# A two-coefficient tip: Hamaker forces and the Derjaguin rule

A silica microsphere on a cantilever hangs in water above a thick, flat silica layer on a wafer. How strongly does the layer pull on the sphere by dispersion forces? A tip described by two coefficients answers this in closed form. It yields the Derjaguin rule, the cone law and the leading correction for the sphere.

At each **Predict** prompt, stop and write down an answer before reading on.

## 1. Premises and signs

- Each pair of sites, one in the tip and one in the layer, contributes an energy $-C/r^6$, where $r$ is their distance and $C>0$. The effect of the water is contained in $C$.
- Pair energies add. Retardation is left out, and so are all other forces, such as those between surface charges.
- The sites form continuous densities, $\rho_1$ in the tip and $\rho_2$ in the layer. Both bodies are rigid and smooth.
- The layer is treated as a half-space: infinitely wide and infinitely deep.
- $D>0$ is the smallest gap between tip and layer. The force on the tip is $F=-dU/dD$, so a negative $F$ is an attraction.

The Hamaker constant is defined as

$$H=\pi^2 C\rho_1\rho_2 .$$

## 2. One site above the layer

Put one tip site at height $z$ above the surface. A sheet of the layer at vertical distance $y$ from the site contributes through the integral

$$\int_0^\infty \frac{2\pi r\,dr}{(r^2+y^2)^3}=\frac{\pi}{2y^4},$$

where $r$ is now the lateral distance.

**Predict.** The sheets fill all distances from $y=z$ to infinity. Which power of $z$ will the energy of the site follow?

Integration over $y$ raises the exponent by one:

$$u(z)=-C\rho_2\int_z^\infty\frac{\pi}{2y^4}\,dy=-\frac{\pi C\rho_2}{6z^3}.$$

The force on the site is

$$f(z)=-\frac{du}{dz}=-\frac{\pi C\rho_2}{2z^4}.$$

## 3. Two half-spaces

Now fill everything above height $D$ with tip sites. The energy per area is

$$W(D)=\rho_1\int_D^\infty u(z)\,dz=-\frac{\pi C\rho_1\rho_2}{12D^2}=-\frac{H}{12\pi D^2}.$$

The zero of $W$ lies at infinite separation. The force per area between the half-spaces is

$$p(h)=-\frac{dW}{dh}=-\frac{H}{6\pi h^3}.$$

## 4. The two-coefficient tip

Let $\zeta$ be the height above the lowest point of the tip. Cut the tip into horizontal slices of area $A(\zeta)$ and thickness $d\zeta$. Every site in a slice has the same height $D+\zeta$ above the layer, so it feels the same force $f(D+\zeta)$. Summing the slices gives

$$F=\rho_1\int A(\zeta)\,f(D+\zeta)\,d\zeta=-\frac{H}{2\pi}\int\frac{A(\zeta)}{(D+\zeta)^4}\,d\zeta .$$

The shape enters through one function, $A(\zeta)$. Build it from two basis functions, $\zeta$ and $\zeta^2$:

$$A(\zeta)=\pi\left(2R\zeta+\beta\zeta^2\right).$$

The coefficient $R$ is the radius of curvature at the lowest point. The coefficient $\beta$ sets the shape farther up:

| Coefficients | Shape |
|---|---|
| $R>0$, $\beta=0$ | paraboloid |
| $R=0$, $\beta=\tan^2\theta$ | cone of half-angle $\theta$, measured from its axis |
| $R>0$, $\beta=\tan^2\theta$ | hyperboloid: rounded end, conical flank |
| $R>0$, $\beta=-1$, cut off at $\zeta=2R$ | sphere |

**Predict.** Take $\beta\ge 0$ and let the tip extend upward without end. The force has one term for each basis function. Which term grows faster as $D$ shrinks?

Two integrals are needed:

$$\int_0^\infty\frac{\zeta\,d\zeta}{(D+\zeta)^4}=\frac{1}{6D^2},\qquad \int_0^\infty\frac{\zeta^2\,d\zeta}{(D+\zeta)^4}=\frac{1}{3D}.$$

They give

$$\boxed{F=-\frac{HR}{6D^2}-\frac{H\beta}{6D}}$$

The curvature term grows faster at small gaps. For $R=0$ the cone law remains,

$$F_{\text{cone}}=-\frac{H\tan^2\theta}{6D}.$$

## 5. Comparison with the general statement

The Derjaguin rule says that the force on a curved body equals $2\pi R$ times the energy per area of flat surfaces at the same gap:

$$F_{\text D}=2\pi R\,W(D).$$

Insert the $W$ of Section 3:

$$F_{\text D}=2\pi R\left(-\frac{H}{12\pi D^2}\right)=-\frac{HR}{6D^2}.$$

This is the first term of the boxed result. Under the stated premises the paraboloid therefore obeys the rule at every gap $D>0$. For the two-coefficient tip,

$$\frac{F}{F_{\text D}}=1+\frac{\beta D}{R}.$$

**Predict.** Does the paraboloid obey the rule because the pair energy falls as $r^{-6}$, or because of its shape?

Cut the tip into vertical columns instead of slices. A column of cross-section $dA$ that starts at height $h$ and extends upward without end feels the force $p(h)\,dA$, because the layer looks the same from every lateral position. The surface of the tip satisfies

$$r^2=2R(h-D)+\beta(h-D)^2,$$

so the ring between $h$ and $h+dh$ has the area

$$2\pi r\,dr=2\pi\left[R+\beta(h-D)\right]dh .$$

Now use $p=-dW/dh$ and integrate the second part by parts. If $hW(h)\to0$ at large $h$ and the integral of $W$ converges,

$$F=\int_D^\infty p(h)\,2\pi\left[R+\beta(h-D)\right]dh=2\pi R\,W(D)+2\pi\beta\int_D^\infty W(h)\,dh .$$

No particular pair law has been used beyond additivity and these conditions. The shape is what matters: for $\beta=0$ equal steps in height add equal ring areas, and the sum of $p$ over height is $W(D)$.

## 6. Where the force comes from

**Predict.** Consider the paraboloid at gap $D$. Up to which height $\zeta$ must you collect slices to obtain half of the force?

Integrate the slices from $0$ to $D$:

$$\int_0^D\frac{\zeta\,d\zeta}{(D+\zeta)^4}=\frac{1}{12D^2}.$$

This is half of $1/(6D^2)$. The slices within one gap width of the lowest point supply half of the force. At $\zeta=D$ the paraboloid has the radius $\sqrt{2RD}$. For $R=$ 1000 nm and $D=$ 5 nm this radius is 100 nm.

## 7. Closing the sphere

The sphere has $A(\zeta)=\pi(2R\zeta-\zeta^2)$ for $0\le\zeta\le2R$. It needs a finite upper limit.

**Predict.** Near its lowest point the sphere is narrower than the paraboloid with the same $R$. Will its attraction be stronger or weaker than the Derjaguin value?

Set $y=D+\zeta$ and $E=D+2R$, the height of the top of the sphere. Then $2R\zeta-\zeta^2=(y-D)(E-y)$, and

$$\int_D^E\frac{(y-D)(E-y)}{y^4}\,dy=\left[\frac1y-\frac{D+E}{2y^2}+\frac{DE}{3y^3}\right]_D^E=\frac{(E-D)^3}{6D^2E^2}.$$

With $E-D=2R$ and the prefactor $-H/2$,

$$\boxed{F_{\text{sphere}}=-\frac{2HR^3}{3D^2(D+2R)^2}}$$

Divide by the Derjaguin value:

$$\frac{F_{\text{sphere}}}{F_{\text D}}=\frac{1}{(1+D/2R)^2}.$$

The ratio is below 1 for every $D>0$, so the attraction is weaker. It tends to 1 as $D/R\to0$, which is the Derjaguin limit.

How does this compare with the two-coefficient formula? Setting $\beta=-1$ there gives the ratio $1-D/R$. With $x=D/R$ the difference is

$$\frac{1}{(1+x/2)^2}-(1-x)=\frac{x^2(3+x)}{(2+x)^2}.$$

It starts at order $x^2$. The coefficient $\beta=-1$ thus gives the full first-order correction. The cut at the top of the sphere enters at second order.

**Predict.** What should the force become when the gap is much larger than the sphere?

For $D\gg R$ the denominator tends to $3D^4$, and

$$F_{\text{sphere}}\to-\frac{2HR^3}{3D^4}=\rho_1\,\frac{4\pi R^3}{3}\,f(D).$$

All sites of the sphere then act as if they sat at the same height.

The sphere's attraction follows the Derjaguin line at small gaps and bends over to the steeper far-gap line at large ones, staying below both. The two limiting lines cross where the gap equals the diameter, $D=2R$. Plotted is the magnitude of the force in units of $H/R$ against $D/R$, so the curves hold for any radius and any Hamaker constant.

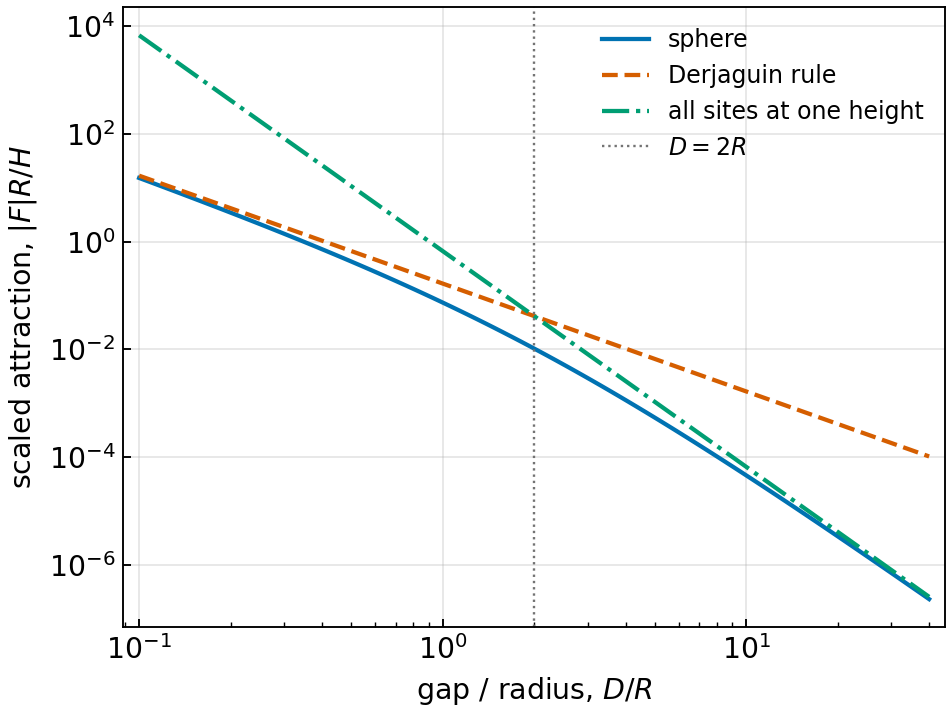

## 8. Numbers for the microsphere

Take a radius of 1000 nm and an assumed Hamaker constant of 10⁻²⁰ J for silica and silica across water. The forces below belong to this model.

At $D=$ 5 nm the energy per area is $W=$ −1.06 × 10⁻⁵ J/m². Multiplication by $2\pi R$ gives −66.7 pN, the first Derjaguin entry in the table.

| $D$ (nm) | $F_{\text{sphere}}$ (pN) | $F_{\text D}$ (pN) | $F_{\text{sphere}}/F_{\text D}$ | $1-D/R$ |
|---|---|---|---|---|
| 5 | −66.3 | −66.7 | 0.99502 | 0.99500 |
| 20 | −4.08 | −4.17 | 0.98030 | 0.98000 |
| 100 | −0.151 | −0.167 | 0.90703 | 0.90000 |

The last two columns separate as the gap grows, as the term of order $x^2$ requires.

**Predict.** At which gap does the Derjaguin magnitude exceed the sphere's by 1 percent?

Call the excess $\varepsilon$. The condition $(1+D/2R)^2=1+\varepsilon$ gives

$$D=2R\left(\sqrt{1+\varepsilon}-1\right),$$

which is 9.98 nm here. At smaller gaps the excess is smaller.

## 9. Numbers for a sharp tip

Replace the microsphere by a hyperboloid with an assumed end radius of 10 nm and an assumed flank slope $\tan\theta=$ 0.4, so $\theta=$ 21.8°. Keep the same $H$ and set $D=$ 5 nm. The two terms of the boxed result in Section 4 are

- curvature: −0.667 pN,
- flank: −0.0533 pN.

**Predict.** At which gap do the two terms become equal?

Equality requires $R/D^2=\tan^2\theta/D$, hence

$$D_*=\frac{R}{\tan^2\theta}.$$

For this tip $D_*=$ 62.5 nm. Below $D_*$ the curvature term is the larger one; above it the flank term is.

## 10. What the cantilever does

Return to the microsphere and attach it to a cantilever with an assumed spring constant of $k=$ 0.1 N/m. Let $D_0$ be the gap that would exist without the dispersion force. At rest the spring balances the attraction:

$$k(D_0-D)+F(D)=0 .$$

At $D=$ 5 nm the sphere is pulled toward the layer by $D_0-D=|F|/k=$ 0.663 nm.

**Predict.** As $D_0$ is lowered slowly, what ends the stable approach?

A small displacement is restored if the total force falls as $D$ grows, so stability requires $dF/dD<k$. With the Derjaguin force,

$$\frac{dF}{dD}=\frac{HR}{3D^3},$$

and the limit of stability lies at

$$D_{\text j}=\left(\frac{HR}{3k}\right)^{1/3}.$$

Here $D_{\text j}=$ 3.2183 nm. The full sphere force has the gradient

$$\frac{dF_{\text{sphere}}}{dD}=\frac{HR}{3D^3}\,\frac{1+D/R}{(1+D/2R)^3},$$

and setting it equal to $k$ gives 3.2166 nm.

The corresponding position of the unloaded cantilever follows from the force balance. Since $HR/k=3D_{\text j}^3$,

$$D_0=D_{\text j}+\frac{HR}{6kD_{\text j}^2}=\frac32D_{\text j}.$$

This is 4.83 nm. Below this $D_0$ the Derjaguin force and the spring have no balance at any positive gap, and the sphere moves into contact.

## 11. Check yourself

**1.** A sphere sits at a gap equal to its diameter. What fraction of the Derjaguin force acts on it?

*Answer.* With $D=2R$ the ratio is $1/(1+1)^2=1/4$.

**2.** Both $R$ and $D$ are doubled. How does the force on the sphere change?

*Answer.* In $2HR^3/[3D^2(D+2R)^2]$ the numerator grows by $2^3$ and the denominator by $2^4$. The force halves.

**3.** Derive the sphere force from vertical columns.

*Answer.* A column at lateral distance $r$ starts at height $D+R-s$ and ends at $D+R+s$, where $s=\sqrt{R^2-r^2}$. Its force per area is the difference of two endless columns, so

$$F_{\text{sphere}}=2\pi\int_0^R s\left[p(D+R-s)-p(D+R+s)\right]ds ,$$

which reproduces the boxed sphere result.